Turn-on of a long diode by a current step

STUDENT: A silicon solar cell sits in the dark at zero bias, and at t = 0 a source forces a constant forward current through it. Why doesn't the voltage follow the stored charge, 1 − exp(−t/τ)?

LECTURER: Because the voltage is set by the hole density at the junction edge, and the charge is the sum over the whole base. We need both, so let me fix the model.

The base is n-type and uniform. It starts at the edge of the depletion layer, x = 0, and extends to x → ∞. Let p(x,t) be the excess hole density, D the hole diffusion coefficient, τ the hole lifetime and q the elementary charge. Current densities J are positive in the forward direction. With low injection and no field in the base,

∂p/∂t = D ∂²p/∂x² − p/τ, p(x,0) = 0, p → 0 as x → ∞.

The whole step J_F enters the base as hole diffusion current:

−qD ∂p/∂x = J_F at x = 0, for t > 0.

Define L = √(Dτ) and p_ss = J_F L/(qD) = J_F τ/(qL). The steady solution is p_ss exp(−x/L). The claims are

p(0,t) = p_ss erf(√(t/τ)),
Q(t) = J_F τ [1 − exp(−t/τ)],

where Q is the stored hole charge per area and erf(z) = (2/√π) ∫₀^z exp(−y²) dy.

STUDENT: And the voltage?

LECTURER: Let p₀ be the equilibrium hole density in the base and V the junction voltage, without any series drop. The junction law is p(0,t) = p₀[exp(qV/kT) − 1]. With the saturation current density J₀ = qDp₀/L we have p_ss/p₀ = J_F/J₀, so

V(t) = (kT/q) ln[1 + (J_F/J₀) erf(√(t/τ))].

Multiplying both current densities by the junction area leaves the ratio unchanged: J_F/J₀ = I_F/I₀. What remains is to derive the edge density and the charge.

FIRST DERIVATION: PUFFS OF HOLES

LECTURER: Cut the current into short puffs. A puff of one hole per unit area, released at the edge a time u ago, has the density

g(x,u) = exp(−u/τ) exp(−x²/(4Du)) / √(πDu).

It satisfies the diffusion equation with recombination. Its integral over x > 0 is exp(−u/τ), and as u → 0 it shrinks to the edge. The equation is linear and the source delivers J_F/q holes per area and time, so

p(x,t) = (J_F/q) ∫₀^t g(x,u) du.

STUDENT: I object. Each g has zero slope at x = 0. How can a sum of flat-topped puffs carry a current there?

LECTURER: The newest puffs carry it, so take the slope at x > 0 first and then let x → 0. The hole flux is

−D ∂p/∂x = (J_F/q) ∫₀^t [x/(2u)] g(x,u) du.

Put w = x/√(4Du). The prefactors combine to 2/√π:

−D ∂p/∂x = (J_F/q)(2/√π) ∫ exp(−w²) exp(−x²/(4L²w²)) dw,

with w running from x/√(4Dt) to ∞. As x → 0, the lower limit goes to zero and the second exponential goes to 1. The integral becomes √π/2, and the flux becomes J_F/q, as required.

STUDENT: Then the edge density is the sum at x = 0.

LECTURER: Yes:

p(0,t) = (J_F/q) ∫₀^t exp(−u/τ)/√(πDu) du.

Substitute u = τy², so du = 2τy dy and √(πDu) = √π L y. The factor y cancels:

p(0,t) = (J_F τ/(qL)) (2/√π) ∫₀^√(t/τ) exp(−y²) dy = p_ss erf(√(t/τ)).

For the charge, count the survivors of each puff:

Q(t) = J_F ∫₀^t exp(−u/τ) du = J_F τ [1 − exp(−t/τ)].

SECOND DERIVATION: COSINE MODES

STUDENT: You handed me the puff ready-made. Can you get there without it?

LECTURER: Resolve the profile into cosines instead. Define

c(k,t) = ∫₀^∞ p(x,t) cos(kx) dx.

Multiply the diffusion equation by cos(kx) and integrate by parts twice. The terms at infinity vanish, and so does the term with sin(kx) at x = 0. What survives is

∫₀^∞ (∂²p/∂x²) cos(kx) dx = −(∂p/∂x at x = 0) − k²c.

The edge slope is given by the current, so each mode obeys an ordinary equation in time:

dc/dt = J_F/q − (1/τ + Dk²) c, c(k,0) = 0.

Its solution is

c(k,t) = (J_F τ/q) {1 − exp[−(1 + k²L²)t/τ]} / (1 + k²L²).

STUDENT: Where is the stored charge?

LECTURER: It is the mode k = 0, since cos(0) = 1:

Q(t) = q c(0,t) = J_F τ [1 − exp(−t/τ)].

The modes with k > 0 relax faster, at the rate (1 + k²L²)/τ. The edge density contains all of them. The inverse transform is p(x,t) = (2/π) ∫₀^∞ c(k,t) cos(kx) dk. At x = 0, with κ = kL and T = t/τ,

p(0,t) = p_ss (2/π) ∫₀^∞ {1 − exp[−(1 + κ²)T]} / (1 + κ²) dκ.

The first term integrates to π/2, which gives p_ss. Call the remainder

F(T) = (2/π) ∫₀^∞ exp[−(1 + κ²)T] / (1 + κ²) dκ,

so that p(0,t) = p_ss [1 − F(T)]. Differentiation removes the denominator:

dF/dT = −(2/π) exp(−T) ∫₀^∞ exp(−κ²T) dκ = −exp(−T)/√(πT).

The function 1 − erf(√T) has the same derivative, and both functions vanish as T → ∞. They are therefore equal, and

p(0,t) = p_ss erf(√(t/τ)).

STUDENT: But exp(−T)/√(πT) is the puff at x = 0 in scaled form. Haven't you used the first derivation again?

LECTURER: I arrived at it; I didn't put it in. The second route started from the differential equation and the edge slope, and the first from the spreading of a puff. Both must give the same rate of rise at the edge, and they do.

NUMBERS FOR A MODEL CELL

STUDENT: Put in a lifetime of 100 µs. Does the difference between edge and charge matter?

LECTURER: Take 300 K and a step of 20 mA/cm². For the model cell I assume D = 12 cm²/s, J₀ = 10⁻¹² A/cm² and a donor density of 10¹⁶ cm⁻³. Then L = 0.346 mm and p_ss = 3.60 × 10¹⁴ cm⁻³. The final voltage is 0.6132 V.

At t = 25 µs:
  edge density 52.0 % of final, charge 22.1 % of final
  V = 0.5963 V, which is 16.9 mV below its final value

At t = 100 µs:
  edge density 84.3 % of final, charge 63.2 % of final
  V = 0.6088 V, which is 4.42 mV below its final value

At t = 400 µs:
  edge density 99.5 % of final, charge 98.2 % of final
  V = 0.6131 V, which is 0.121 mV below its final value

STUDENT: So the edge leads the charge at these three times. Could the order reverse at some other time?

LECTURER: No. The slopes of erf(√T) and 1 − exp(−T) have the ratio 1/√(πT). The edge fraction therefore gains on the charge fraction until T = 1/π and loses ground afterwards. Their difference starts at zero, rises, then falls back towards zero as T → ∞, so it is positive at every finite T > 0.

The voltage is already close to its final value at the left edge of the plot, while the edge density and, behind it, the stored charge still have most of their rise ahead. Each quantity is drawn as a share of its own final value against t/τ on a logarithmic axis, with J_F = 20 mA/cm² and J₀ = 10⁻¹² A/cm² held fixed. The vertical line marks T = 1/π, where the edge density's lead over the charge is largest.

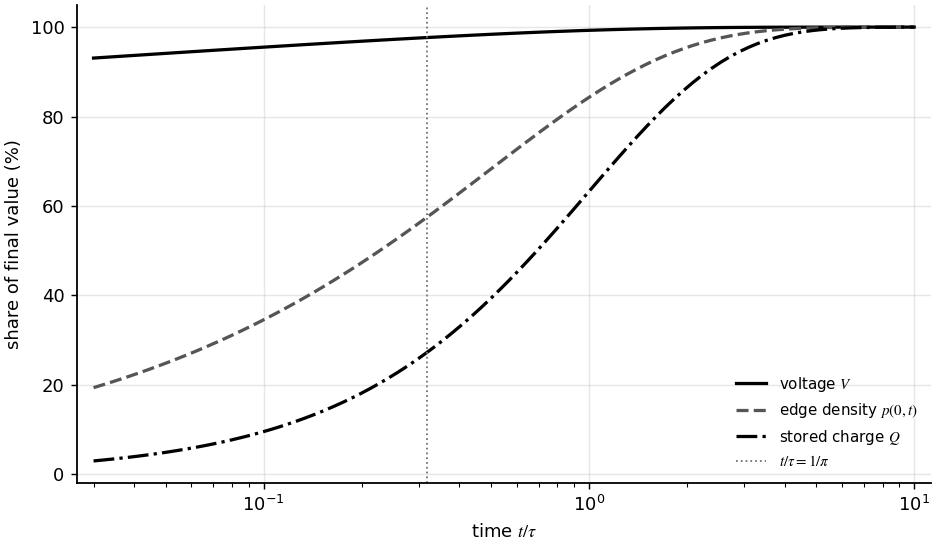

WHAT THE ROUTES ASSUME

STUDENT: Now the fine print. Which premises do both routes share?

LECTURER: These:

1. D and τ are constant, and the base is uniform and free of field.
2. Injection is low. In the model cell p_ss is 3.6 % of the donor density.
3. There is no light, and the excess density is zero at the start.
4. The base has no far contact.
5. The full current J_F enters the base as holes from t = 0 on. Electron injection into the emitter, recombination in the depletion layer and the charging of that layer are left out.

The voltage formula adds the junction law, applied at each instant.

STUDENT: A wafer has a back side. What does premise 4 demand?

LECTURER: A base much thicker than L. In the steady state a fraction exp(−x/L) of the stored holes lies deeper than x. At a depth of 5L, here 1.73 mm, that is 0.67 %.

STUDENT: And premise 5? A forward voltage narrows the depletion layer, and the source has to pay for that.

LECTURER: Bound the cost. Treat the junction as abrupt and one-sided, with donor density N and built-in voltage V_bi. At zero bias the field falls linearly to zero across the layer width W, so V_bi = qNW²/(2ε). The donor charge per area is then

qNW = √(2qεN V_bi).

Forward bias below V_bi neutralises part of this charge. With the compiled static dielectric constant of silicon, 11.7 (300 K, Ioffe Institute), and an assumed V_bi of 0.9 V, the full amount is 5.47 × 10⁻⁸ C/cm². The source delivers that in 2.7 µs. By t = τ the layer has therefore taken less than 2.7 % of the charge delivered. For times shorter than 2.7 µs the bound exceeds the delivered charge and gives premise 5 no support.

STUDENT: What does the first route assume on its own?

LECTURER: That puffs add, which needs a linear equation, and that a puff depends on its age alone, which needs coefficients constant in time. It also takes the form of g as known, to be checked by substitution. The edge condition is then verified through the limit x → 0.

STUDENT: And the second?

LECTURER: That p and its slope vanish at infinity fast enough for the cosine integral and the integrations by parts to hold, and that the inverse cosine transform recovers p. At x = 0 the inversion integral converges, because c falls as 1/k² for large k. This route needs no puff: the current enters as a source term of equal strength in every mode.

STUDENT: So a voltage close to its final value doesn't tell me that the base is full.

LECTURER: Right. At t = τ the model cell is 4.42 mV short of its final voltage, while 36.8 % of the final charge has yet to accumulate.